# Matching line-edge roughness from two CD-SEMs: can third moments replace the error-variance ratio?

**Question.** I measure line-edge roughness (LER) at the same sites with two CD-SEMs and want the line that converts one tool's scale into the other's. Both tools have random error, and I know neither tool's precision. Regressing tool 2 on tool 1 gives one slope. Regressing tool 1 on tool 2 and inverting gives another. An errors-in-variables fit asks for the ratio of the two error variances, which I don't have.

A colleague says that the slope is a ratio of two third-order cross moments, $b=K(x,y,y)/K(x,x,y)$, and that no variance ratio is needed. Why is that true, what has to be assumed, and how uncertain is the resulting slope?

---

**Answer.** The formula follows from independence and from a skewed distribution of true roughness. Here is the derivation, followed by the standard error and a worked case.

## 1. Premises and conventions

Let $\xi$ be the true LER of the edge segment that both tools image at a site. The readings are

$$x=\xi+\delta,\qquad y=a+b\,\xi+\varepsilon .$$

I assume:

1. $\xi$, $\delta$ and $\varepsilon$ are mutually independent.
2. $\delta$ and $\varepsilon$ have mean zero.
3. All three have finite third absolute moments.
4. $b\neq0$, and the third central moment of $\xi$ is nonzero.

Premise 2 fixes the scale. If tool 1 has a constant bias $c$, replace $\xi$ by $\xi+c$ and $a$ by $a-bc$; the two equations keep their form and $b$ is unchanged.

Write $u=\xi-E\xi$ for the centred true value, and

$$v=E u^2,\quad \kappa_3=E u^3,\quad p=E\delta^2,\quad r=E\varepsilon^2 .$$

The centred readings are

$$X=x-Ex=u+\delta,\qquad Y=y-Ey=bu+\varepsilon .$$

The symbol $K$ denotes a central cross moment, for example $K(x,y)=E[XY]$ and $K(x,x,y)=E[X^2Y]$. At second and third order, central moments and cumulants coincide.

## 2. Why variances and the covariance leave the slope open

Independence removes the mixed terms at second order:

$$K(x,x)=v+p,\qquad K(x,y)=bv,\qquad K(y,y)=b^2v+r .$$

These are three equations for the four unknowns $b,v,p,r$. Take $b>0$; for $b<0$, reverse the sign of $y$ first. Choose any trial slope $\beta$ in the interval

$$\frac{K(x,y)}{K(x,x)}\le\beta\le\frac{K(y,y)}{K(x,y)} .$$

The interval is not empty, because $K(x,y)^2\le K(x,x)K(y,y)$ by the Cauchy–Schwarz inequality. Now set

$$v_\beta=\frac{K(x,y)}{\beta},\qquad p_\beta=K(x,x)-\frac{K(x,y)}{\beta},\qquad r_\beta=K(y,y)-\beta K(x,y).$$

All three are nonnegative, and they reproduce the three observed second moments. The lower end of the interval is the slope from regressing $y$ on $x$. The upper end is the inverted slope from regressing $x$ on $y$. This is the discrepancy you found.

A known ratio $\lambda=r/p$ would supply a fourth equation, $r_\beta=\lambda p_\beta$. Without it, the missing equation has to come from another property of the data.

If $\xi$, $\delta$ and $\varepsilon$ are all normal, no such property exists. The pair $(x,y)$ is then bivariate normal, so its means and second moments fix its whole distribution. Every $\beta$ in the interval, with intercept $Ey-\beta Ex$, gives that same distribution. Departure from normality therefore has to carry the information, and premise 4 provides it.

## 3. The third moments

Expand the first product:

$$X^2Y=(u+\delta)^2(bu+\varepsilon)
=bu^3+u^2\varepsilon+2bu^2\delta+2u\delta\varepsilon+bu\delta^2+\delta^2\varepsilon .$$

Take expectations term by term. By mutual independence each expectation factorises:

- $E[u^2\varepsilon]=E[u^2]\,E[\varepsilon]=0$
- $E[u^2\delta]=E[u^2]\,E[\delta]=0$
- $E[u\delta\varepsilon]=E[u]\,E[\delta]\,E[\varepsilon]=0$
- $E[u\delta^2]=E[u]\,E[\delta^2]=0$
- $E[\delta^2\varepsilon]=E[\delta^2]\,E[\varepsilon]=0$

What remains is

$$K(x,x,y)=b\,\kappa_3 .$$

The second product is

$$XY^2=(u+\delta)(bu+\varepsilon)^2
=b^2u^3+2bu^2\varepsilon+u\varepsilon^2+b^2u^2\delta+2bu\delta\varepsilon+\delta\varepsilon^2 .$$

Every term after the first again contains a factor $u$, $\delta$ or $\varepsilon$ to the first power, whose mean is zero. Hence

$$K(x,y,y)=b^2\kappa_3 .$$

Since $b\kappa_3\neq0$, division is allowed:

$$\boxed{\,b=\frac{K(x,y,y)}{K(x,x,y)}\,}$$

Neither $p$ nor $r$ appears, so their ratio is not needed. Three consequences follow.

**The errors may be skewed.** The expansion used no third moment of $\delta$ or $\varepsilon$. A pure moment behaves differently: $K(x,x,x)=\kappa_3+E\delta^3$ contains the skewness of tool 1's error. This is why both moments in the ratio are mixed.

**The choice of reference tool does not matter.** Exchanging $x$ and $y$ turns the ratio into $K(x,x,y)/K(x,y,y)=1/b$, which is the slope of the inverse conversion.

**The condition can be read from the denominator.** Under premises 1–3, $K(x,x,y)=b\kappa_3$ is nonzero precisely when $b\ne0$ and $\kappa_3\ne0$. If either vanishes, both moments vanish and the ratio is undefined.

## 4. The remaining parameters

Once $b$ is known, the equations of section 2 and the means give

$$v=\frac{K(x,y)}{b},\quad p=K(x,x)-\frac{K(x,y)}{b},\quad r=K(y,y)-bK(x,y),\quad a=Ey-bEx .$$

The method thus returns each tool's error variance instead of asking for it.

## 5. What independence of the error from the roughness level does

Suppose that the error variances depend on the true roughness, $p(\xi)$ and $r(\xi)$. Let $\delta$ and $\varepsilon$ still be independent with mean zero at each given $\xi$. In the expansions of section 3, two terms now survive:

$$E[bu\delta^2]=b\,\mathrm{Cov}(\xi,p(\xi)),\qquad E[u\varepsilon^2]=\mathrm{Cov}(\xi,r(\xi)).$$

With $C_p$ and $C_r$ for the two covariances, and a nonzero denominator, the ratio becomes

$$\frac{K(x,y,y)}{K(x,x,y)}=\frac{b^2\kappa_3+C_r}{b\,(\kappa_3+C_p)} .$$

It equals $b$ if and only if $C_r=b^2C_p$. For example, let $b$ and $\kappa_3$ be positive, let tool 1's error variance grow with roughness so that $C_p>0$, and let tool 2's be constant. The ratio is then $b\kappa_3/(\kappa_3+C_p)$, which is too small. Premise 1 therefore includes error variances that do not change with the LER level.

## 6. From the population to $n$ sites

Let the $n$ sites be independent draws from the model. Replace each expectation by an average over sites and each mean by a sample mean:

$$\hat b=\frac{\sum_i (x_i-\bar x)(y_i-\bar y)^2}{\sum_i (x_i-\bar x)^2(y_i-\bar y)} .$$

Any common prefactor of the two sums cancels. By the law of large numbers the two averages converge to $b^2\kappa_3$ and $b\kappa_3$. The second limit is nonzero, so $\hat b$ converges to $b$.

### The leading sampling error

Define $D=Y-bX=\varepsilon-b\delta$, in which the true roughness has dropped out. With bars for site averages,

$$\hat b-b=\frac{\overline{(X-\bar X)(Y-\bar Y)(D-\bar D)}}{\overline{(X-\bar X)^2(Y-\bar Y)}} .$$

Multiplying out the numerator gives

$$\overline{XYD}-\bar X\,\overline{YD}-\bar Y\,\overline{XD}-\bar D\,\overline{XY}+2\bar X\bar Y\bar D .$$

For this step assume finite fourth moments. The averages $\bar X,\bar Y,\bar D$ are of order $n^{-1/2}$, so the triple product is of order $n^{-3/2}$. Replacing $\overline{YD}$, $\overline{XD}$ and $\overline{XY}$ by their expectations $r$, $-bp$ and $bv$ changes the numerator by terms that vanish faster than $n^{-1/2}$. To leading order the numerator is therefore the site average of

$$\psi=XYD-rX+bpY-bvD .$$

Put $\eta=\varepsilon/b$ and $q=E\eta^2=r/b^2$, which is tool 2's error variance expressed on tool 1's scale. Then $Y=b(u+\eta)$ and $D=b(\eta-\delta)$, so that

$$\frac{\psi}{b^2}=(u+\delta)(u+\eta)(\eta-\delta)-q(u+\delta)+p(u+\eta)-v(\eta-\delta).$$

Collecting terms,

$$\frac{\psi}{b^2}=(u^2-v)(\eta-\delta)+u\big[(\eta^2-q)-(\delta^2-p)\big]+\delta(\eta^2-q)-\eta(\delta^2-p).$$

Each term has mean zero. Now assume normal errors, for which $E\delta^3=E\eta^3=0$, $\mathrm{Var}\,\delta^2=2p^2$ and $\mathrm{Var}\,\eta^2=2q^2$. The four terms are then uncorrelated: each cross product contains a factor $E[u]$, $E[u^2-v]$, $E\delta^3$ or $E\eta^3$, all of which vanish. Their variances add. With $\mu_4=Eu^4$,

$$S\equiv\frac{\mathrm{Var}\,\psi}{b^4}=(\mu_4-v^2)(p+q)+2v(p^2+q^2)+2pq(p+q).$$

The denominator of $\hat b-b$ tends to $b\kappa_3$. By the central limit theorem and Slutsky's theorem, $\sqrt n\,(\hat b-b)$ tends to a normal variable with variance $b^4S/(b\kappa_3)^2$. The large-sample standard error is

$$\boxed{\,\mathrm{se}(\hat b)=\frac{|b|}{|\kappa_3|}\sqrt{\frac{S}{n}}\,}$$

At fixed $v$, $\mu_4$, $p$ and $q$, halving $\kappa_3$ doubles the standard error, and four times as many sites are needed to restore it.

### Obtaining $\mu_4$ from the readings

The remaining unknown in $S$ follows from one fourth-order moment. In

$$X^2Y^2=b^2(u+\delta)^2(u+\eta)^2,$$

all terms linear in $\delta$ or in $\eta$ average to zero. This leaves $b^2E[(u^2+\delta^2)(u^2+\eta^2)]$, so

$$E[X^2Y^2]=b^2\big[\mu_4+v(p+q)+pq\big],$$

which is solved for $\mu_4$.

## 7. Worked case: two CD-SEMs

Let both tools read the LER at 400 sites. The summary below is made up for the exercise; the central moments are site averages about the sample means.

| Quantity | Value |
|---|---|
| mean of $x$ (tool 1) | 3.0 nm |
| mean of $y$ (tool 2) | 3.4 nm |
| $K(x,x)$ | 0.41 nm² |
| $K(x,y)$ | 0.38 nm² |
| $K(y,y)$ | 0.52 nm² |
| $K(x,x,y)$ | 0.31 nm³ |
| $K(x,y,y)$ | 0.37 nm³ |
| $E[X^2Y^2]$ | 0.95 nm⁴ |

**Slope and offset.** The ratio of the third moments gives $\hat b=$ 1.19. The offset is $\hat a=\bar y-\hat b\bar x=$ −0.181 nm.

**Comparison with the two regressions.** Regressing $y$ on $x$ gives a slope of 0.927, and the inverted regression of $x$ on $y$ gives 1.37. The third-moment slope lies between them, as nonnegative error variances require.

**Tool precision.** Section 4 gives error standard deviations of 0.303 nm for tool 1 and 0.258 nm for tool 2, each on its own scale.

How would the error variances assigned to the two tools change if another slope were chosen? The plot shows $p_\beta$ and $r_\beta$ from section 2 against the trial slope $\beta$ between the two regression slopes, with $K(x,x)=$ 0.41 nm², $K(x,y)=$ 0.38 nm² and $K(y,y)=$ 0.52 nm² held fixed. A steeper slope moves error variance from tool 2 to tool 1, and the third moments pick out the pair at the marked $\hat b=$ 1.19.

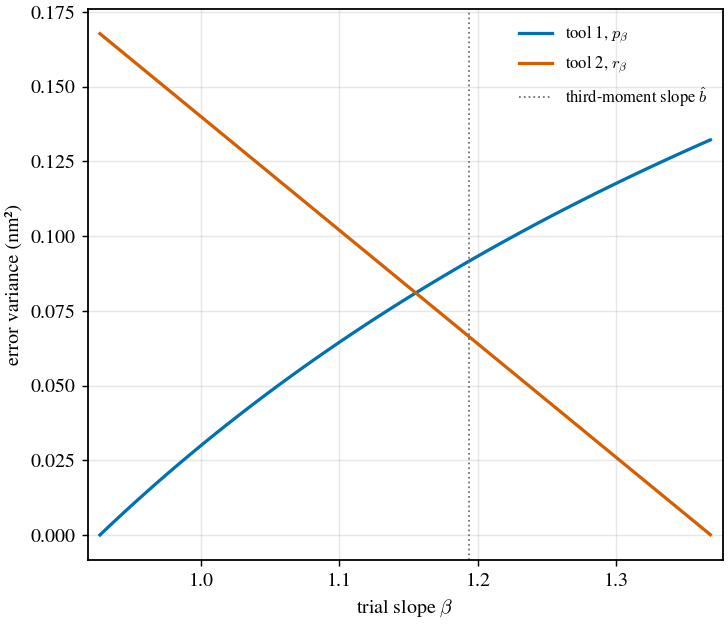

**Standard error.** The same estimates give $\kappa_3=$ 0.260 nm³ and $\mu_4=$ 0.619 nm⁴. With normal errors, $S=$ 0.0794 nm⁶ and $\mathrm{se}(\hat b)=$ 0.065. The value 1 lies more than two standard errors below $\hat b$. Under the model, these readings thus indicate that tool 2 stretches roughness differences relative to tool 1, whereas the slope below 1 from regressing $y$ on $x$ would suggest that it compresses them.

**Conversion.** A true level that tool 2 reads as 5.0 nm, free of random error, corresponds to $(y-\hat a)/\hat b=$ 4.34 nm on tool 1's scale. Inverting the regression line of $y$ on $x$ would have given 4.73 nm.